\section*{The doped Brinkman--Rice insulator: charge gap and mass divergence}

\textbf{Problem.} Treat the one-band Hubbard model in the Gutzwiller approximation at a density of $n=1-\delta$ electrons per site, with $0\le|\delta|<1$. Positive $\delta$ means hole doping and negative $\delta$ electron doping.
(a) Derive the variational energy.
(b) Reduce it to a function of one convenient variable and find the critical interaction $U_c$ at half filling.
(c) Find the minimum, the effective mass and the chemical potential at finite doping.
(d) For $U>U_c$ obtain the mass and the charge gap as $\delta\to0$.
(e) Treat $U=U_c$ and $U<U_c$.
(f) Evaluate the results for a one-band model of $\mathrm{Y}_{1-x}\mathrm{Ca}_x\mathrm{TiO}_3$.

\subsection*{Premises}

\textbf{P1 (model).} On a translationally invariant lattice of $N\to\infty$ sites, at zero temperature and with $U>0$,
\begin{equation}
H=\sum_{i\ne j,\sigma}t_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow}.
\end{equation}
The hopping produces a band $\varepsilon_k$ whose centre is the zero of energy. Its density of states per site and spin, $\rho(\varepsilon)$, is normalised to one, is even in $\varepsilon$, and is continuous and positive inside the band $-D<\varepsilon<D$.

\textbf{P2 (trial state).} The state is uniform and paramagnetic, $|\Psi\rangle=\prod_iP_i|\Phi\rangle$. Here $|\Phi\rangle$ is a Slater determinant of Bloch states with equal occupations for both spins and density $n_0=n/2$ per spin. The operator $P_i$ multiplies the empty, singly occupied and doubly occupied states of site $i$ by non-negative numbers $\lambda_0$, $\lambda_1$ and $\lambda_2$.

\textbf{P3 (Gutzwiller approximation).} In an expectation value each site is averaged independently, with the on-site probabilities of $|\Phi\rangle$. In a hopping term one intersite contraction is retained, namely $\langle c^\dagger_{i\sigma}c_{j\sigma}\rangle_\Phi$, which carries the hop. The $\lambda$'s are chosen so that the norm and the density of $|\Psi\rangle$, evaluated by this rule, equal those of $|\Phi\rangle$.

\textbf{Conventions.} $E$ is the energy per site and $\mu=dE/dn=-dE/d\delta$ is the chemical potential. The charge gap is the jump of $\mu$ at half filling,
\begin{equation}\label{eq:gapdef}
\Delta=\mu_+-\mu_-,\qquad \mu_\pm=\lim_{n\to1^\pm}\mu .
\end{equation}
The mass ratio $m^*/m$ is the band velocity divided by the quasiparticle velocity at the Fermi surface. Order symbols refer to $\delta\to0$ at fixed $U$ unless another limit is named.

\subsection*{(a) The variational energy}

Let $e$ be the probability that a site is empty, $p$ the probability that it holds a single electron of a given spin, and $d$ the probability that it is doubly occupied. The two conditions of P3 read $e+2p+d=1$ and $2p+2d=1-\delta$. They give
\begin{equation}\label{eq:prob}
e=d+\delta,\qquad p=\frac{1-\delta}{2}-d ,
\end{equation}
so that $d$ remains as the single variational parameter of the $P_i$.

In $|\Phi\rangle$ the two spins are independent, and the three probabilities are $(1-n_0)^2$, $n_0(1-n_0)$ and $n_0^2$. By P3 each is multiplied in $|\Psi\rangle$ by the square of its $\lambda$. Hence
\begin{equation}\label{eq:lambda}
\lambda_0=\frac{\sqrt e}{1-n_0},\qquad
\lambda_1=\sqrt{\frac{p}{n_0(1-n_0)}},\qquad
\lambda_2=\frac{\sqrt d}{n_0}.
\end{equation}

An electron of spin $\sigma$ is created either on an empty site or on a site that holds the opposite spin $\bar\sigma$. The first process connects the weights $\lambda_0$ and $\lambda_1$, the second $\lambda_1$ and $\lambda_2$:
\begin{equation}
P_ic^\dagger_{i\sigma}P_i=\left[\lambda_1\lambda_0(1-n_{i\bar\sigma})+\lambda_1\lambda_2\,n_{i\bar\sigma}\right]c^\dagger_{i\sigma}.
\end{equation}
By P3 the operator $n_{i\bar\sigma}$ is replaced by its average $n_0$. With \eqref{eq:lambda} the bracket becomes $\sqrt p\,(\sqrt e+\sqrt d)/\sqrt{n_0(1-n_0)}$. The site from which the electron leaves contributes the same factor, and every other site contributes $\langle P^2\rangle_\Phi=1$. Since $n_0(1-n_0)=(1-\delta^2)/4$, each hopping amplitude is multiplied by
\begin{equation}\label{eq:q}
q=\frac{4p\,(\sqrt e+\sqrt d)^2}{1-\delta^2}
=\frac{2(1-\delta-2d)\left(\sqrt{d+\delta}+\sqrt d\right)^2}{1-\delta^2}.
\end{equation}
Because $q\ge0$, the kinetic energy is lowest when $|\Phi\rangle$ is the Fermi sea. The interaction energy per site is $Ud$, and therefore
\begin{equation}\label{eq:E}
E=q\,\bar\varepsilon(\delta)+Ud,\qquad
\bar\varepsilon(\delta)=2\int_{-D}^{\varepsilon_F}\varepsilon\rho(\varepsilon)\,d\varepsilon,\qquad
\delta=2\int_{\varepsilon_F}^{0}\rho(\varepsilon)\,d\varepsilon .
\end{equation}

The evenness of $\rho$ makes $\varepsilon_F$ odd in $\delta$, and it makes $\bar\varepsilon$ negative and even in $\delta$. Differentiating both integrals with respect to $\varepsilon_F$ gives $d\bar\varepsilon/d\delta=-\varepsilon_F$. For small doping $\varepsilon_F=-\delta/[2\rho(0)]+o(\delta)$, so that $\bar\varepsilon(\delta)=\bar\varepsilon(0)+O(\delta^2)$. Define
\begin{equation}\label{eq:defs}
U_c=8|\bar\varepsilon(0)|,\qquad u=\frac{U}{U_c},\qquad
r(\delta)=\frac{8|\bar\varepsilon(\delta)|}{U_c\,(1-\delta^2)} .
\end{equation}
The function $r$ carries the shape of the band. It is positive and even, and with $r'=dr/d\delta$ it obeys
\begin{equation}\label{eq:r}
r=1+O(\delta^2),\qquad r'=O(\delta).
\end{equation}

\subsection*{(b) One variable, and the transition at half filling}

The square roots in \eqref{eq:q} are removed by the substitution
\begin{equation}
y=(\sqrt e+\sqrt d)^2 .
\end{equation}
At fixed $\delta$, $y$ increases with $d$. It runs from $|\delta|$, where $d$ or $e$ vanishes, to $1+\sqrt{1-\delta^2}$, where $p$ vanishes. From $e-d=\delta$ follows $\sqrt e-\sqrt d=\delta/\sqrt y$. Adding the squares of the sum and of the difference gives $e+d=\tfrac12(y+\delta^2/y)$. Consequently $2p=1-\tfrac12(y+\delta^2/y)$, and
\begin{equation}\label{eq:qy}
q=\frac{2y-y^2-\delta^2}{1-\delta^2}=1-\frac{(1-y)^2}{1-\delta^2},\qquad
d=\frac14\left(y+\frac{\delta^2}{y}\right)-\frac{\delta}{2}.
\end{equation}
These expressions hold for both signs of $\delta$. With \eqref{eq:defs} the energy \eqref{eq:E} becomes
\begin{equation}\label{eq:Ey}
E=-\frac{U_c\,r}{8}\left(2y-y^2-\delta^2\right)+\frac U4\left(y+\frac{\delta^2}{y}\right)-\frac{U\delta}{2}.
\end{equation}
Apart from the last term it is even in $\delta$, so one calculation covers holes and electrons.

At $\delta=0$ one has $r=1$, $y=4d$ and $E=U_c\left[y^2/8-(1-u)y/4\right]$ on $0\le y\le2$. For $u<1$ the minimum of this parabola lies at $y=1-u$:
\begin{equation}\label{eq:BR}
q=1-u^2,\qquad d=\frac{1-u}{4},\qquad E=-\frac{U_c}{8}(1-u)^2 .
\end{equation}
For $u\ge1$ the parabola increases over the whole interval. The minimum is then the end point $y=0$, where $q=d=E=0$: every site holds one electron and the renormalised hopping vanishes. This state is the Brinkman--Rice insulator, and $U_c$ of \eqref{eq:defs} is the critical interaction.

\subsection*{(c) Minimum, mass and chemical potential at finite doping}

For $\delta\ne0$ the derivatives of \eqref{eq:Ey} are
\begin{equation}\label{eq:dE}
\frac{\partial E}{\partial y}=\frac{U_c}{4}\left[u\left(1-\frac{\delta^2}{y^2}\right)-r(1-y)\right],\qquad
\frac{\partial^2E}{\partial y^2}=U_c\left(\frac r4+\frac{u\delta^2}{2y^3}\right)>0 .
\end{equation}
The square bracket equals $-r(1-|\delta|)<0$ at $y=|\delta|$ and $u(1-\delta^2)>0$ at $y=1$. It therefore has one zero between these points, and by convexity this zero is the global minimum in $y$. Since $|\delta|<y<1$, equation \eqref{eq:qy} gives $q>0$: at any nonzero doping the hopping survives, whatever the value of $U$.

Introduce $w=|\delta|/y$, which lies between $|\delta|$ and $1$. The condition for the minimum is
\begin{equation}\label{eq:stat}
w^2=1-\frac ru+\frac{r\,y}{u},
\end{equation}
or, after multiplication by $w$,
\begin{equation}\label{eq:cubic}
w^3-\left(1-\frac ru\right)w=\frac{r\,|\delta|}{u}.
\end{equation}
The root of this cubic in $|\delta|<w<1$ fixes $y=|\delta|/w$ and through \eqref{eq:qy} both $q$ and $d$.

\textbf{Mass.} The quasiparticle energy $\varepsilon_k^*$ is the change of the total energy $NE$ per electron added to the Bloch state $k$ of $|\Phi\rangle$, both spins being filled equally. In \eqref{eq:E} the addition changes the band energy and the density. It also shifts $d$, but this shift drops out in first order because $E$ is stationary in $d$. Thus
\begin{equation}\label{eq:mass}
\varepsilon_k^*=q\,\varepsilon_k+\bar\varepsilon\left(\frac{\partial q}{\partial n}\right)_d,\qquad
\frac{m^*}{m}=\frac1q .
\end{equation}
The second relation follows because the last term of $\varepsilon_k^*$ does not depend on $k$, so that all velocities are multiplied by $q$.

At fixed doping the bracket in \eqref{eq:dE} increases with both $u$ and $y$. Its zero therefore moves to smaller $y$ when $u$ grows. As $q$ increases with $y$ for $y<1$, the mass at fixed $\delta\ne0$ increases with $U/U_c$.

\textbf{Chemical potential.} Stationarity in $y$ allows $\mu=-dE/d\delta$ to be computed from \eqref{eq:Ey} at fixed $y$. With $\delta/y=w\,\mathrm{sgn}\,\delta$,
\begin{equation}\label{eq:mu}
\mu=\frac U2-\frac U2\,w\,\mathrm{sgn}\,\delta-\frac{U_c\,r\,\delta}{4}+\frac{U_c\,r'}{8}\left(2y-y^2-\delta^2\right).
\end{equation}
By \eqref{eq:r}, and because $y$ is bounded, the last two terms vanish as $\delta\to0$. The root $w$ is even in $\delta$, so the definition \eqref{eq:gapdef} gives
\begin{equation}\label{eq:gapw}
\Delta=U\lim_{\delta\to0}w .
\end{equation}
The gap and the mass are thus both determined by the behaviour of $w$ at small doping.

\subsection*{(d) The doped insulator, $U>U_c$}

Define
\begin{equation}
\zeta=\sqrt{1-\frac{U_c}{U}},\qquad 0<\zeta<1,\qquad \frac1u=1-\zeta^2 .
\end{equation}
The last term of \eqref{eq:stat} is positive, so $w^2>1-r/u$, and this bound tends to $\zeta^2>0$. Hence $w$ stays away from zero and $y=|\delta|/w=O(\delta)$. Equation \eqref{eq:stat} then gives $w=\zeta+O(\delta)$ and so $y=|\delta|/\zeta+O(\delta^2)$. Inserting this once more into \eqref{eq:stat}, and using \eqref{eq:r}, yields $w^2=\zeta^2+|\delta|/(u\zeta)+O(\delta^2)$. Therefore
\begin{equation}\label{eq:wexp}
w=\zeta+\frac{|\delta|}{2u\zeta^2}+O(\delta^2),\qquad
y=\frac{|\delta|}{\zeta}-\frac{\delta^2}{2u\zeta^4}+O(\delta^3).
\end{equation}

\textbf{Mass divergence.} By \eqref{eq:qy}, $q=2y-y^2-\delta^2+O(\delta^3)$. The coefficient of $\delta^2$ in this expression is $-(1-\zeta^2)/\zeta^4-1/\zeta^2-1=-(1+\zeta^{-4})$, so that
\begin{equation}\label{eq:qexp}
q=\frac{2|\delta|}{\zeta}-\left(1+\frac1{\zeta^4}\right)\delta^2+O(\delta^3),\qquad
\frac{m^*}{m}=\frac{\zeta}{2|\delta|}+\frac{1+\zeta^4}{4\zeta^2}+O(\delta).
\end{equation}
To leading order,
\begin{equation}\label{eq:qlead}
\boxed{\;q\simeq\frac{2|\delta|}{\sqrt{1-U_c/U}},\qquad
\frac{m^*}{m}\simeq\frac{\sqrt{1-U_c/U}}{2|\delta|}\;}
\end{equation}
The mass diverges as the inverse of the doping. In the expansion of $q$ the second term is smaller than the first by the factor $|\delta|(1+\zeta^4)/(2\zeta^3)$, which lies between $|\delta|/(2\zeta^3)$ and $|\delta|/\zeta^3$. This correction is small for $|\delta|\ll\zeta^3$, a window that widens as $U/U_c$ grows.

\textbf{Charge gap.} The last term of \eqref{eq:mu} is now $O(\delta^2)$. Inserting \eqref{eq:wexp} and $U/u=U_c$ gives
\begin{equation}\label{eq:muexp}
\mu=\frac U2-\frac{U\zeta}{2}\,\mathrm{sgn}\,\delta-\frac{U_c}{4}\left(1+\frac1{\zeta^2}\right)\delta+O(\delta^2).
\end{equation}
The limit $n\to1^-$ corresponds to $\delta\to0^+$, and $n\to1^+$ to $\delta\to0^-$. Hence
\begin{equation}\label{eq:gap}
\boxed{\;\mu_\pm=\frac U2\pm\frac U2\sqrt{1-\frac{U_c}{U}},\qquad
\Delta=U\sqrt{1-\frac{U_c}{U}}\;}
\end{equation}
Written as $\Delta=\sqrt{U(U-U_c)}$, the gap is seen to open as the square root of $U-U_c$. The band enters \eqref{eq:qlead} and \eqref{eq:gap} through the single energy $U_c$.

\textbf{Check from the energy.} Put $y=|\delta|/\zeta$ and $U_c=U(1-\zeta^2)$ into \eqref{eq:Ey}. To first order in the doping,
\begin{equation}
E=\frac{U|\delta|}{4}\left(-\frac{1-\zeta^2}{\zeta}+\frac1\zeta+\zeta\right)-\frac{U\delta}{2}
=\frac{U\zeta}{2}|\delta|-\frac{U\delta}{2}.
\end{equation}
The energy joins the value $E=0$ of the insulator continuously, but with a kink whose two slopes with respect to $n$ are $\mu_\pm$. For any $\mu$ between $\mu_-$ and $\mu_+$ the function $E-\mu n$ has a local minimum at this kink, so the density stays at $n=1$ on this branch.

\textbf{Check at large $U$.} For $U\to\infty$, equation \eqref{eq:qlead} gives $q\simeq2|\delta|$ and \eqref{eq:gap} gives $\mu_-\to U_c/4$. Independently, setting $d=0$ in \eqref{eq:q} for holes gives $q=2\delta/(1+\delta)$. Then $E=-U_c\delta/4+O(\delta^2)$, which leads to the same $\mu_-$.

\subsection*{(e) At and below the critical interaction}

At $u=1$ the parameter $\zeta$ vanishes and the expansion \eqref{eq:wexp} does not exist, so we return to the cubic \eqref{eq:cubic}. It reads $w^3=r|\delta|+(1-r)w$. Since $0<w<1$ and $1-r=O(\delta^2)$, it follows that $w^3=|\delta|+O(\delta^2)$. Thus $w\simeq|\delta|^{1/3}$ and $y=|\delta|/w\simeq|\delta|^{2/3}$. In \eqref{eq:qy} the term $2y$ dominates both $y^2$ and $\delta^2$, and in \eqref{eq:mu} the term in $w$ dominates those of order $\delta$. The result is
\begin{equation}\label{eq:crit}
\boxed{\;q\simeq2|\delta|^{2/3},\qquad
\mu-\frac{U_c}{2}\simeq-\frac{U_c}{2}\,|\delta|^{1/3}\,\mathrm{sgn}\,\delta\qquad(U=U_c)\;}
\end{equation}
The mass still diverges, as $\tfrac12|\delta|^{-2/3}$, while the gap \eqref{eq:gapw} is zero. The two laws $2|\delta|/\zeta$ and $2|\delta|^{2/3}$ intersect at $|\delta|=\zeta^3$, the same doping scale that controls the correction in \eqref{eq:qexp}.

For $u<1$, equation \eqref{eq:stat} gives $1-y=u(1-w^2)/r<u/r$. So $y$ exceeds a bound that tends to $1-u>0$, and $w=|\delta|/y=O(\delta)$. Then $y\to1-u$ and $q\to1-u^2$, in agreement with \eqref{eq:BR}. The mass stays finite and, by \eqref{eq:gapw}, there is no gap.

All these results hold under P1--P3: one symmetric band, zero temperature, a uniform paramagnetic trial state and the Gutzwiller approximation.

\subsection*{(f) Numerical illustration: a one-band model of $\mathrm{Y}_{1-x}\mathrm{Ca}_x\mathrm{TiO}_3$}

Assign the formal charges $+3$ to Y, $+2$ to Ca and $-2$ to O. Neutrality gives Ti the charge $3+x$, which leaves $1-x$ of its four valence electrons. The model places these electrons in one orbital per Ti site, so that $\delta=x$. We assume a semi-elliptic band of half width $D=1$~eV and a ratio $U/U_c=1.5$, both independent of $x$. To show the effect of this larger ratio, we compare with an assumed smaller one, $U/U_c=1.1$, and with the critical point. The numbers below belong to this model and are not properties of the material.

With $\rho(\varepsilon)=2\sqrt{D^2-\varepsilon^2}/(\pi D^2)$ and $\varepsilon_F=-D\sin\theta$, the integrals in \eqref{eq:E} give
\begin{equation}
\delta=\frac{2\theta+\sin2\theta}{\pi},\qquad
\bar\varepsilon=-\frac{4D}{3\pi}\cos^3\theta .
\end{equation}
From \eqref{eq:defs} and $d\bar\varepsilon/d\delta=D\sin\theta$ it follows that
\begin{equation}
U_c=\frac{32D}{3\pi},\qquad
r=\frac{\cos^3\theta}{1-\delta^2},\qquad
r'=\frac{2\delta\,r-\tfrac34\pi\sin\theta}{1-\delta^2}.
\end{equation}
Thus $U_c=3.40$~eV. For $U/U_c=1.5$ one has $U=5.09$~eV and $\zeta=0.577$, and \eqref{eq:gap} gives
\begin{equation}
\mu_-=1.08\ \mathrm{eV},\qquad
\mu_+=4.02\ \mathrm{eV},\qquad
\Delta=2.94\ \mathrm{eV}.
\end{equation}
For $U/U_c=1.1$ one has $\zeta=0.302$ and $\Delta=1.13$~eV. The doping scale $\zeta^3$ is 0.192 for the larger ratio and 0.0274 for the smaller.

For each $x$ we solve for $\theta$, form $r$, find the root of \eqref{eq:cubic} and insert $y=x/w$ into \eqref{eq:qy}. The table lists the resulting $m^*/m$ under ``cubic''. Under ``leading'' it lists $\zeta/(2x)$ from \eqref{eq:qlead} or, at the critical point, $\tfrac12x^{-2/3}$ from \eqref{eq:crit}.

\begin{center}
\begin{tabular}{c|cc|cc|cc}
 & \multicolumn{2}{c|}{larger ratio} & \multicolumn{2}{c|}{smaller ratio} & \multicolumn{2}{c}{$U=U_c$}\\
$x$ & cubic & leading & cubic & leading & cubic & leading\\
\hline
0.01 & 29.69 & 28.87 & 17.42 & 15.08 & 11.04 & 10.77\\
0.03 & 10.43 & 9.62 & 6.95 & 5.03 & 5.46 & 5.18\\
0.1 & 3.66 & 2.89 & 2.91 & 1.51 & 2.64 & 2.32
\end{tabular}
\end{center}

At $x=0.01$ the leading law falls short of the solution of the cubic by 2.8\,\% for the larger ratio and by 13\,\% for the smaller. For the larger ratio, the constant term in \eqref{eq:qexp} is 0.83 and raises the estimate to 29.70. For the same ratio at $x=0.03$, equation \eqref{eq:mu} gives $\mu=0.980$~eV, below $\mu_-$ as hole doping requires by \eqref{eq:muexp}; that linear formula itself gives 0.974~eV.

The model with the larger $U/U_c$ thus has the wider gap and, at each doping listed, the heavier quasiparticles and the smaller relative deviation from the law $m^*/m\simeq\zeta/(2x)$.

The doping $x$ varies continuously in the figure, which compares $m^*/m$ from the cubic \eqref{eq:cubic} with the leading laws for the semi-elliptic band at $U/U_c=1.5$, $U/U_c=1.1$ and $U=U_c$. As $x\to0$ each solution approaches its law from above, with slope $-1$ on the logarithmic axes for $U>U_c$ and $-2/3$ at the critical point. For the smaller ratio the mass leaves the law $\zeta/(2x)$ around the marked doping $x=\zeta^3=0.0274$, where the two laws intersect, and at larger $x$ it runs close to the critical curve.

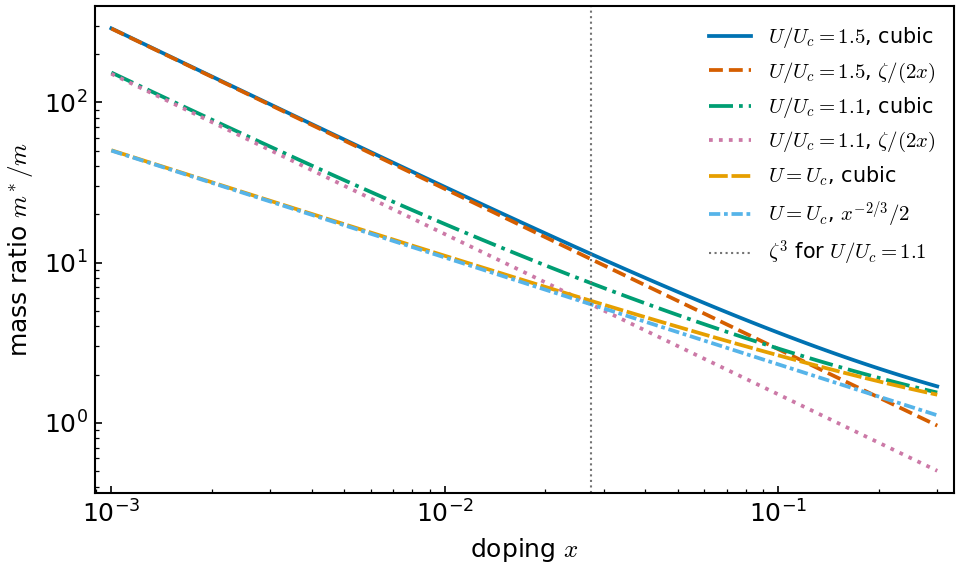

